The task is to empty the $n=2$ level of hydrogen after a start in 2s, with a static field that mixes 2s into the radiating 2p, and to do it quickly with a supply that holds its field to ±0.5 V/cm. The calculation is a two-state model with 2s and 2p at exactly the same energy. "Still excited" counts both states. For three targets, the first minimum of each curve and the maximum that follows read:

| Still excited | First minimum: field (V/cm) | time (ns) | Next maximum: field (V/cm) | time (ns) |
|---|---|---|---|---|
| 10 % | 17.6 | 6.4 | 20.3 | 8.6 |
| 1 % | 10.6 | 13.2 | 11.8 | 17.2 |
| 0.1 % | 8.6 | 20.3 | 9.3 | 25.8 |

Fields are good to about 0.2 V/cm, times to about 0.2 ns.

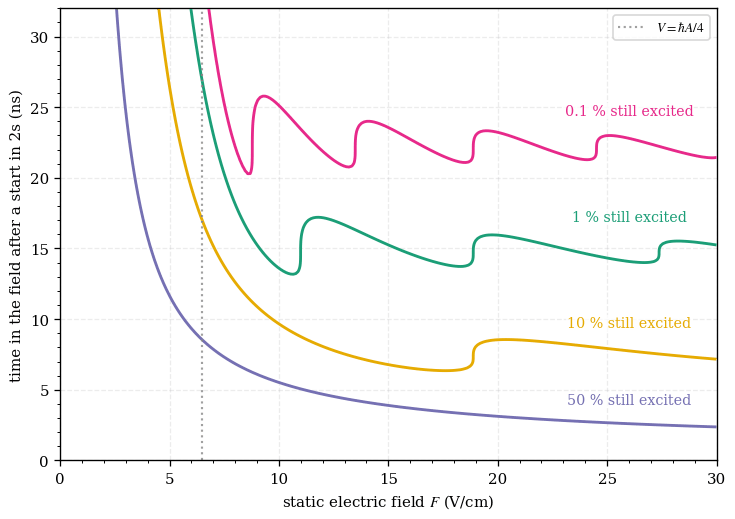

Down the table, the first minimum moves to weaker fields, towards the dotted line, where the coupling $V$ equals $\hbar A/4$ ($A$ is the 2p decay rate). The margin shrinks too: from minimum to maximum the field rises by 2.7, 1.2 and 0.7 V/cm, while the time lost grows from 2.2 to 4.0 to 5.5 ns. The deeper the target, the more a small excess of field costs.

The cause is visible where a curve stands upright. There the amplitude has swung back entirely into 2s, 2p is empty, and emission pauses. At that instant the excited fraction is exactly $e^{-At/2}$, so all upright stretches of one curve must lie at the same height. A ruler across the teal curve confirms it. Slightly below such a field the target is met before the pause; slightly above, the atom must wait through it.

**Choice for 1 %.** Setting the supply to the minimum itself is poor: an error of +0.5 V/cm carries the atom over the step, to more than 16 ns. Two settings are safer:

- **10 V/cm**, if the field should stay small. Over the tolerance band the time stays below about 14.5 ns.
- **25 V/cm**, if the supply may drift further. The worst time is about the same, but the teal curve slopes so gently here that ±1 V/cm hardly matters.

If the same supply must also serve the other two targets, find the one field between 15 and 20 V/cm where yellow, teal and magenta all stand upright, and stay clear of its upper side: an overshoot there delays all three.

These volts per centimetre are not settings for real hydrogen, where the Lamb shift and fine structure separate the levels and much larger fields are needed. What carries over to any resonant pair with one decaying member is the ratio: 10 V/cm means $V\approx1.5\,\hbar A/4$, with $A$ the decay rate of that member.